# Two-sided error bound for exchange from truncated CI: margin comments

**The result.** Let $J$ be the exchange splitting of a two-electron Hamiltonian $H$, and let $J_{\rm CI}$ be its value from truncated configuration interaction (CI). Then

$$J_{\rm CI}-\tau_T\;\le\;J\;\le\;J_{\rm CI}+\tau_S,\qquad \tau_\sigma=\frac{s_\sigma^2}{\Lambda_\sigma-\varepsilon_\sigma},\quad \sigma=S,T .$$

Here $\varepsilon_\sigma$ is the CI energy of the lowest singlet ($S$) or triplet ($T$), $s_\sigma^2$ is the energy variance of its CI vector, and $\Lambda_\sigma>\varepsilon_\sigma$ is a lower bound to the next level of the same spin sector.

**The premises.**

1. $H$ is self-adjoint, bounded below and free of spin-dependent terms. It therefore commutes with the total spin.
2. In each sector the bottom of the spectrum is an eigenvalue $E_\sigma$. The triplet sector means one fixed spin projection $M$.
3. The CI vectors $\psi_\sigma$ are normalised, lie in the domain of $H$ and have pure spin.
4. A number $\Lambda_\sigma$ is known with $\varepsilon_\sigma<\Lambda_\sigma\le E_\sigma^{(1)}$. Here $E_\sigma^{(1)}$ is the bottom of what remains of the sector's spectrum, counted with multiplicity, after one copy of $E_\sigma$ is removed.

## Comment 1. Which sign does $J$ carry?

The convention is $J=E_T-E_S$, so a positive $J$ puts the singlet lower. It belongs to the spin Hamiltonian $J\,\mathbf S_1\cdot\mathbf S_2$ with dimensionless spins. From

$$\mathbf S_1\cdot\mathbf S_2=\tfrac12\left[S(S+1)-\tfrac32\right]$$

the triplet lies at $J/4$ and the singlet at $-3J/4$, which differ by $J$. With the opposite convention the two ends of the error interval change places.

## Comment 2. Why is each CI energy too high?

Let $w(E)$ be the spectral weight of $\psi_\sigma$, that is, the probability distribution of the energy in this state. Since $\psi_\sigma$ has pure spin, the weight sits on the spectrum of its own sector, where $E\ge E_\sigma$. Hence

$$\varepsilon_\sigma=\langle\psi_\sigma|H|\psi_\sigma\rangle=\int E\,dw(E)\;\ge\;E_\sigma .$$

The excess $d_\sigma=\varepsilon_\sigma-E_\sigma$ is therefore nonnegative.

Pure spin is needed here. Take a vector that carries weight $1-p$ on the exact triplet and weight $p$ on the exact singlet. Its energy is $(1-p)E_T+pE_S=E_T-pJ$, which lies below $E_T$ when $J>0$ and $p>0$. A list of determinants that is not closed under the total spin can produce such mixtures. Spin-adapted configurations exclude them.

## Comment 3. Why does a difference of two upper bounds have a two-sided error?

A difference of upper bounds is not itself an upper bound. Insert the excesses:

$$J_{\rm CI}=\varepsilon_T-\varepsilon_S=(E_T+d_T)-(E_S+d_S)=J+d_T-d_S .$$

Dropping $d_T\ge0$ lowers the right-hand side, and dropping $-d_S\le0$ raises it. This gives

$$-d_S\;\le\;J_{\rm CI}-J\;\le\;d_T .$$

The left end is reached when the triplet energy is exact, the right end when the singlet energy is exact.

Two consequences follow.

- The singlet and triplet calculations may use different configuration lists, because no step related one list to the other. They must share the same $H$, including its energy zero.
- Enlarging both CI spaces lowers both energies or leaves them unchanged, since each minimum is taken over a larger set. If the singlet falls by $g_S$ and the triplet by $g_T$, then $J_{\rm CI}$ changes by $g_S-g_T$, which can have either sign. A steady trend in $J_{\rm CI}$ thus does not show on which side $J$ lies.

## Comment 4. Where does Temple's inequality come from?

The excesses contain the unknown exact energies. Temple's inequality replaces them by computable quantities. Drop the sector index and consider the function

$$f(E)=(E-E_0)(E-\Lambda),$$

where $E_0$ is the lowest level of the sector. By premise 4 the spectrum consists of $E_0$ and of points with $E\ge\Lambda$. At $E_0$ the function vanishes. At $E\ge\Lambda$ both factors are nonnegative, because $\Lambda>\varepsilon\ge E_0$. The function is negative only between $E_0$ and $\Lambda$, where there is no spectrum. Averaging over the spectral weight gives

$$0\le\langle(H-E_0)(H-\Lambda)\rangle=\langle H^2\rangle-(E_0+\Lambda)\varepsilon+E_0\Lambda .$$

Now substitute $\langle H^2\rangle=s^2+\varepsilon^2$ and factor:

$$0\le s^2+(\varepsilon-E_0)(\varepsilon-\Lambda)=s^2-(\varepsilon-E_0)(\Lambda-\varepsilon).$$

Division by $\Lambda-\varepsilon$, which is positive by premise 4, yields

$$d=\varepsilon-E_0\;\le\;\frac{s^2}{\Lambda-\varepsilon}=\tau .$$

For a discrete spectrum the slack is explicit:

$$s^2-d\,(\Lambda-\varepsilon)=\sum_n w_n\,(E_n-E_0)(E_n-\Lambda).$$

Equality holds when all the weight sits at $E_0$ and $\Lambda$. Lowering $\Lambda$ towards $\varepsilon$ increases $\tau$, so a cautious $\Lambda$ costs sharpness but keeps the bound valid.

## Comment 5. Why does the CI matrix give a variance of zero?

Let $P$ project onto the CI space and let $Q=1-P$. The CI vector satisfies $PH\psi=\varepsilon\psi$. If the variance is evaluated with the matrix $PHP$, the result is zero, whatever the truncation error. Temple's inequality needs the variance of the full $H$. Split the vector $H\psi$:

$$H\psi=PH\psi+QH\psi=\varepsilon\psi+QH\psi .$$

Therefore

$$s^2=\|(H-\varepsilon)\psi\|^2=\|QH\psi\|^2=\sum_{k\in Q}|\langle k|H|\psi\rangle|^2 ,$$

where $k$ runs over a complete orthonormal set of omitted configurations. The variance is the squared coupling of the CI vector to everything left out. A sum over some of the omitted configurations gives a lower estimate of $s^2$, which does not suffice for an upper bound on $d$. The complete sum is also available as $\|H\psi\|^2-\varepsilon^2$.

## Comment 6. Is $\|H\psi\|$ finite for effective-mass envelopes?

Take an isotropic effective mass, Coulomb potentials and a bounded central-cell correction. By Kato's theorem the domain of $H$ then consists of the functions with square-integrable derivatives up to second order. For the envelope $f=e^{-r/a}$,

$$\nabla^2f=\left(\frac1{a^2}-\frac{2}{ar}\right)e^{-r/a},\qquad \int|\nabla^2f|^2\,d^3r=\frac{4\pi}{a}\int_0^\infty(\rho-2)^2e^{-2\rho}\,d\rho=\frac{5\pi}{a},$$

with $\rho=r/a$. The cusp at the donor is admissible, and so are finite sums of products of such envelopes.

An envelope whose slope jumps across a surface is different. Its second derivative contains a delta function on that surface, which is not square-integrable. Its energy can be finite, but it lies outside the domain of $H$, and premise 3 fails.

## Comment 7. The next level of what?

Both $E_0$ and $\Lambda$ belong to one spin sector. Suppose $J>0$ and the singlet were treated in the space of both spins. The triplet would then count as a higher level, and the denominator could not exceed

$$E_T-\varepsilon_S=J-d_S .$$

Spin symmetry removes this restriction. The pure-spin singlet vector has no weight on the triplet, so the relevant gap runs to the next singlet.

The fixed $M$ in premise 2 serves the same purpose. Without it the three degenerate triplet components would give $E_T^{(1)}=E_T$, and no $\Lambda_T$ above $\varepsilon_T$ would exist.

## Comment 8. Where does a lower bound $\Lambda$ come from?

The second CI root does not serve. By the min-max principle it is an upper bound to $E^{(1)}$. A lower bound follows from the complementary max-min statement: for any nonzero vector $\varphi$ in the sector,

$$\inf_{\chi\perp\varphi,\ \|\chi\|=1}\langle\chi|H|\chi\rangle\;\le\;E^{(1)} .$$

To prove it, choose $\delta>0$. The spectral subspace of $H$ for energies below $E^{(1)}+\delta$ has dimension at least two. It therefore contains a unit vector $\chi$ orthogonal to $\varphi$, and this vector has $\langle\chi|H|\chi\rangle\le E^{(1)}+\delta$. Since $\delta$ is arbitrary, the statement follows.

For a finite matrix, let $\varphi$ be one basis configuration. Delete its row and column, and call the remaining Hermitian block $B$. The lowest eigenvalue $\lambda$ of $B$ is then a lower bound to $E^{(1)}$. It need not be computed. Let $Bv=\lambda v$, and let $v_i$ be a component of largest modulus. Row $i$ reads $(\lambda-B_{ii})v_i=\sum_{j\ne i}B_{ij}v_j$, so that

$$\lambda\;\ge\;B_{ii}-\sum_{j\neq i}|B_{ij}|\;\ge\;\min_k\Big(B_{kk}-\sum_{j\neq k}|B_{kj}|\Big)\equiv\Lambda .$$

This is Gershgorin's bound. It remains to check that $\varepsilon<\Lambda$.

## Comment 9. Assembling the result

Comments 3 and 4 combine to

$$-\tau_S\le-d_S\le J_{\rm CI}-J\le d_T\le\tau_T .$$

Solving for $J$ interchanges the roles of the ends: the triplet error sets the lower limit of $J$, and the singlet error sets the upper limit. This is the stated result. In particular, $J_{\rm CI}>\tau_T$ proves that $J$ is positive. The bound concerns the $J$ of the chosen $H$. An error in $H$ itself lies outside it.

## Comment 10. A phosphorus donor pair in numbers

**The model.** Each donor carries a ground orbital ($a$ or $b$) and an excited orbital ($a'$ or $b'$). Each orbital is an effective-mass envelope with a fixed valley combination, and the four are taken as orthonormal. The one-electron couplings are $\langle a|h|b\rangle=-t$ and $\langle a|h|b'\rangle=\langle b|h|a'\rangle=t'$. The repulsion $g$ contributes $\langle ab|g|a'b'\rangle=w$, $\langle ab|g|b'a'\rangle=x$ and $\langle ab|g|ba\rangle=K$.

Write $(ij)$ for the normalised singlet product and $[ij]$ for the normalised triplet product of two orbitals. The model's sectors are spanned by

- singlet: $(ab)$, $(aa+bb)/\sqrt2$, $[(aa')+(bb')]/\sqrt2$, $(a'b')$;
- triplet: $[ab]$, $([aa']-[bb'])/\sqrt2$, $[a'b']$.

With $r=\sqrt2\,t'$ the matrices are

$$H_S=\begin{pmatrix}K&-2t&r&w+x\\-2t&U&0&0\\r&0&V&r\\w+x&0&r&D\end{pmatrix},\qquad
H_T=\begin{pmatrix}-K&r&w-x\\r&V&-r\\w-x&-r&D\end{pmatrix}.$$

The diagonal energies $U$, $V$, $D$ and the zeros are part of the model. All its parameters are assumed:

| Parameter | Value (meV) |
|---|---|
| $t$ | 0.34 |
| $t'$ | 0.1 |
| $U$ | 40 |
| $V$ | 65 |
| $D$ | 70 |
| $w$ | 0.2 |
| $x$ | 0.02 |
| $K$ | 0.0005 |

**The truncation.** The CI omits the last configuration of each sector, in which both donors are excited. The lowest roots of the remaining blocks satisfy

$$K-\varepsilon_S=\frac{4t^2}{U-\varepsilon_S}+\frac{r^2}{V-\varepsilon_S},\qquad -K-\varepsilon_T=\frac{r^2}{V-\varepsilon_T}.$$

Up to normalisation, the CI vectors are

$$\left(1,\ \frac{2t}{U-\varepsilon_S},\ \frac{-r}{V-\varepsilon_S}\right)\quad\text{and}\quad\left(1,\ \frac{-r}{V-\varepsilon_T}\right).$$

**The variances.** One configuration is omitted per sector, so the sum of Comment 5 has one term:

$$s_S^2=\frac{\left(w+x-\dfrac{r^2}{V-\varepsilon_S}\right)^2}{1+\dfrac{4t^2}{(U-\varepsilon_S)^2}+\dfrac{r^2}{(V-\varepsilon_S)^2}},\qquad
s_T^2=\frac{\left(w-x+\dfrac{r^2}{V-\varepsilon_T}\right)^2}{1+\dfrac{r^2}{(V-\varepsilon_T)^2}} .$$

**The next levels.** Delete the first row and column of each matrix. Gershgorin's bound gives $\Lambda_S=\min(U,V-r,D-r)=U$ and $\Lambda_T=\min(V-r,D-r)=V-r$ for the chosen parameters.

**The values.** The last row comes from diagonalising the untruncated matrices and serves as a check. The bound does not use it.

| Quantity | Singlet | Triplet |
|---|---|---|
| $\varepsilon_\sigma$ (µeV) | -11.364 | -0.808 |
| $s_\sigma$ (meV) | 0.2197 | 0.1803 |
| $\Lambda_\sigma$ (meV) | 40.00 | 64.86 |
| $\tau_\sigma$ (µeV) | 1.206 | 0.501 |
| $d_\sigma$ (µeV) | 0.689 | 0.464 |

The truncated calculation gives $J_{\rm CI}=$ 10.557 µeV. The bound places the model's exchange between 10.055 µeV and 11.763 µeV, which proves that it is positive. Diagonalisation of the untruncated matrices gives $J=$ 10.781 µeV, inside the interval.

The untruncated $J$ is compared with $J_{\rm CI}$ and the two limits of the bound as the coupling $w$ varies, with all other parameters held at their values in the table. $J_{\rm CI}$ stays constant, because $w$ enters only the couplings to the omitted configurations. The limits move apart as $w$ grows, and the untruncated $J$ remains between them.

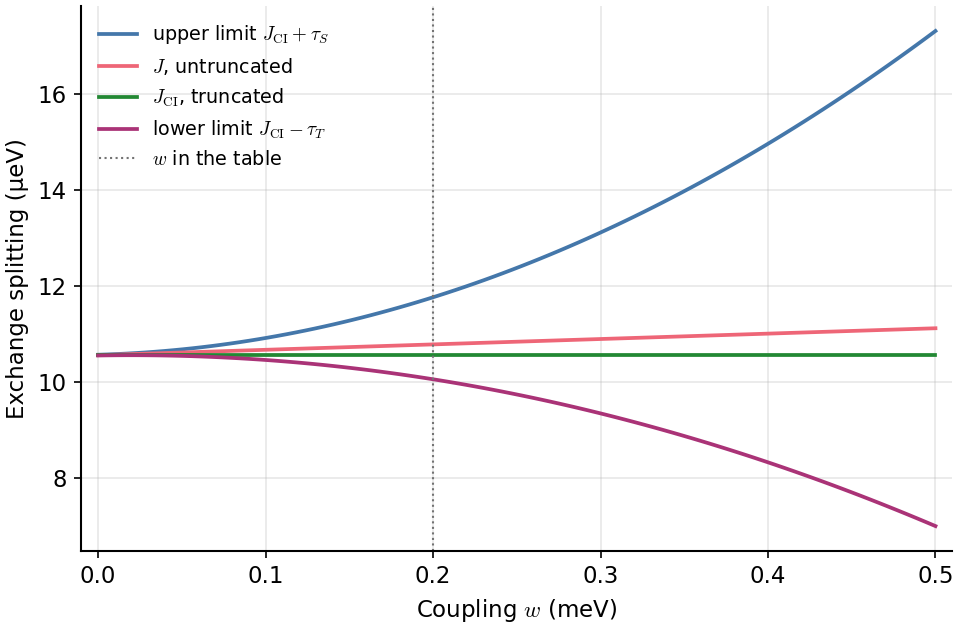

